## Resolution of metastability in an FPGA register chain

### Problem

An asynchronous signal enters a chain of $n$ identical positive-edge flip-flops in an FPGA. The last one directly feeds the register that uses the signal, called the consumer, which is of the same type and on the same clock. Each flip-flop is a master latch followed by a slave latch. The master is transparent while the clock is low and regenerates while it is high; the slave does the reverse.

The given operating conditions are:

- clock frequency $f_C=$ 500 MHz, with high fraction $d=$ 0.5;
- mean rate of data transitions $f_D=$ 10 MHz, with arrival times uniformly distributed over the clock period;
- required mean time between failures (MTBF): 1000 years, a year being counted as 365 days of 86400 s each.

The parameters of the model flip-flop are assumed:

| Parameter | Assumed value |
|---|---|
| Master regeneration constant $\tau_m$ | 80 ps |
| Slave regeneration constant $\tau_s$ | 120 ps |
| Master-to-slave transfer delay $\delta_m$ | 100 ps |
| Slave-to-next-master transfer delay $\delta_s$, routing included | 300 ps |
| Input window $T_w$, defined in the solution | 50 ps |

Find:

(a) the effective resolution constant $\tau_{\mathrm{eff}}$ of one full clock period;

(b) the factor by which each added flip-flop multiplies the MTBF;

(c) the smallest $n$ that meets the requirement;

(d) the MTBF of that chain if the high fraction becomes $d'=$ 0.45 at the same clock frequency.

### Solution

#### Regeneration in one latch

Let $v_1$ and $v_2$ be the deviations of the two storage nodes of a latch from their balance voltage. Each node has capacitance $C$, and the two cross-coupled inverters have transconductance $g_m$ and output conductance $g_o$, with $g_m>g_o$. For small deviations,

$$C\dot v_1=-g_m v_2-g_o v_1,\qquad C\dot v_2=-g_m v_1-g_o v_2 .$$

Subtraction gives, for $v=v_1-v_2$,

$$\dot v=\frac{v}{\tau},\qquad \tau=\frac{C}{g_m-g_o},\qquad v(t)=v(0)\,e^{t/\tau}.$$

The master and the slave have their own values, $\tau_m$ and $\tau_s$. The linear law is taken to hold for $|v|\le V_r$. A latch that leaves this range counts as resolved, and it passes a resolved value on.

#### Gain of one clock period

A transparent latch is taken to copy the voltage of the latch before it, with unit gain and a fixed delay. When it closes, this copy becomes its starting voltage.

Let a master close at a rising edge, $t=0$, with voltage $v_0$. With $T=1/f_C$, the sequence is:

1. The master regenerates from $t=0$ to $t=dT$. At the falling edge the slave takes over the master voltage of a time $\delta_m$ earlier, so its starting voltage is $v_0\exp[(dT-\delta_m)/\tau_m]$.
2. The slave regenerates from $t=dT$ to $t=T$. At the rising edge the next master takes over the slave voltage of a time $\delta_s$ earlier. This adds the factor $\exp\{[(1-d)T-\delta_s]/\tau_s\}$.

The next master therefore starts from $v_0e^{G}$, where

$$G=\frac{dT-\delta_m}{\tau_m}+\frac{(1-d)T-\delta_s}{\tau_s}
=\frac{T}{\tau_{\mathrm{eff}}}-\frac{\delta_m}{\tau_m}-\frac{\delta_s}{\tau_s},$$

$$\boxed{\frac{1}{\tau_{\mathrm{eff}}}=\frac{d}{\tau_m}+\frac{1-d}{\tau_s}}$$

The derivation requires $dT>\delta_m$ and $(1-d)T>\delta_s$. Both hold for the two duty cycles of this problem.

#### From gain to MTBF

Let $x$ be the arrival time of a data transition, measured from the instant that would leave the first master exactly balanced. Near this instant the starting voltage is taken as $v_0=Sx$, with constant slope $S$. The input window is defined as $T_w=2V_r/S$.

A failure occurs if the consumer's master, closing at $t=nT$, takes over a voltage with $|v|<V_r$. Since $n$ periods have passed, the condition is

$$|Sx|\,e^{nG}<V_r .$$

It selects arrival times in an interval of width $w_n=T_w e^{-nG}$. A uniformly distributed transition falls in this interval with probability $w_n/T=w_nf_C$. The mean failure rate is $f_Df_Cw_n$, and its reciprocal is

$$\mathrm{MTBF}_n=\frac{e^{nG}}{T_w f_D f_C}.$$

At fixed clock frequency, one more flip-flop multiplies the MTBF by

$$\frac{\mathrm{MTBF}_{n+1}}{\mathrm{MTBF}_n}=e^{G}
=e^{T/\tau_{\mathrm{eff}}}\,e^{-\delta_m/\tau_m-\delta_s/\tau_s}.$$

The second factor does not depend on $T$: it is the fixed transfer-delay correction.

#### (a) Effective constant

The clock period is $T=$ 2 ns. The mean regeneration rate is the sum of

- master: $d/\tau_m=$ 6.25 ns⁻¹;
- slave: $(1-d)/\tau_s=$ 4.17 ns⁻¹.

The sum is 10.4 ns⁻¹, so $\tau_{\mathrm{eff}}=$ **96 ps**.

For $d=1/2$ the result is the harmonic mean, $2\tau_m\tau_s/(\tau_m+\tau_s)$. It lies below the arithmetic mean whenever $\tau_m\ne\tau_s$, because

$$\frac{\tau_m+\tau_s}{2}-\frac{2\tau_m\tau_s}{\tau_m+\tau_s}
=\frac{(\tau_m-\tau_s)^2}{2(\tau_m+\tau_s)} .$$

Here the arithmetic mean is 100 ps. Using it for $\tau_{\mathrm{eff}}$ would understate the MTBF gain per flip-flop by a factor of 2.30.

#### (b) Gain per added flip-flop

The master has an effective regeneration time of $dT-\delta_m=$ 900 ps, and the slave has $(1-d)T-\delta_s=$ 700 ps. Division by 80 ps and 120 ps gives the dimensionless exponents 11.2 and 5.83. Hence

$G=$ 17.08, and $e^G=$ **2.63 × 10⁷**.

Without the transfer delays the factor would be $e^{T/\tau_{\mathrm{eff}}}=$ 1.12 × 10⁹. The delays multiply it by 0.0235.

#### (c) Number of flip-flops

The prefactor of the failure rate is $T_wf_Df_C=$ 2.50 × 10⁵ s⁻¹. The MTBF formula then gives:

| $n$ | MTBF in s | MTBF in years |
|---|---|---|
| 1 | 105 | 3.33 × 10⁻⁶ |
| 2 | 2.76 × 10⁹ | 87.4 |
| 3 | 7.24 × 10¹⁶ | 2.30 × 10⁹ |

The required time is $M_{\mathrm{req}}=$ 3.15 × 10¹⁰ s. Solving $\mathrm{MTBF}_n\ge M_{\mathrm{req}}$ for $n$ gives

$$n\ge\frac{\ln(M_{\mathrm{req}}T_wf_Df_C)}{G},$$

whose right-hand side is 2.14. The smallest whole number is **$n=3$**, not counting the consumer.

The clock frequency $f_C$ is varied in the plot of $\mathrm{MTBF}_n$ for chains of one, two and three flip-flops, with $d=$ 0.5, $f_D=$ 10 MHz and the latch parameters, transfer delays and input window held fixed. The MTBF falls steeply as the clock gets faster, and more steeply for a longer chain. At 500 MHz the requirement lies between the curves for $n=2$ and $n=3$; two flip-flops would meet it only at a somewhat lower frequency.

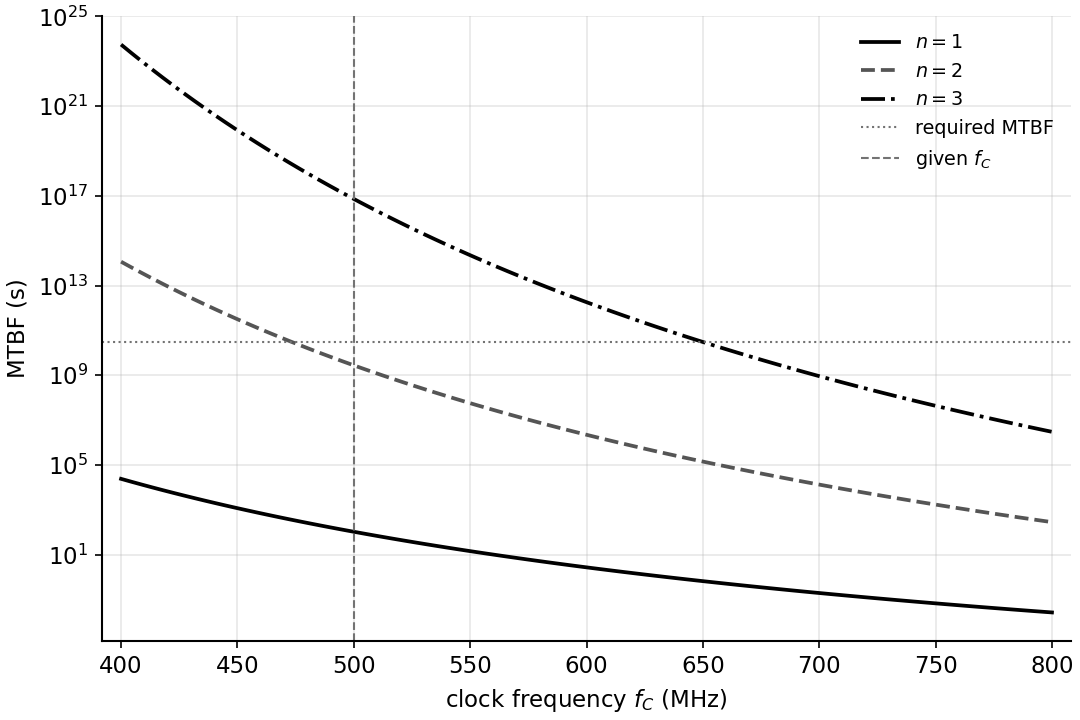

#### (d) Changed duty cycle

At fixed $T$ and fixed transfer delays,

$$\frac{\partial G}{\partial d}=T\left(\frac{1}{\tau_m}-\frac{1}{\tau_s}\right).$$

Since $G$ is linear in $d$, the MTBF of a chain of $n$ flip-flops changes by the factor

$$\frac{\mathrm{MTBF}_n(d')}{\mathrm{MTBF}_n(d)}
=\exp\left[nT(d'-d)\left(\frac{1}{\tau_m}-\frac{1}{\tau_s}\right)\right].$$

For $n=3$ the factor is 0.287. The new MTBF is 2.07 × 10¹⁶ s, or **6.58 × 10⁸ years**, which still meets the requirement. The MTBF falls because the shorter high phase takes time from the master, the faster of the two latches in this model, and gives it to the slave.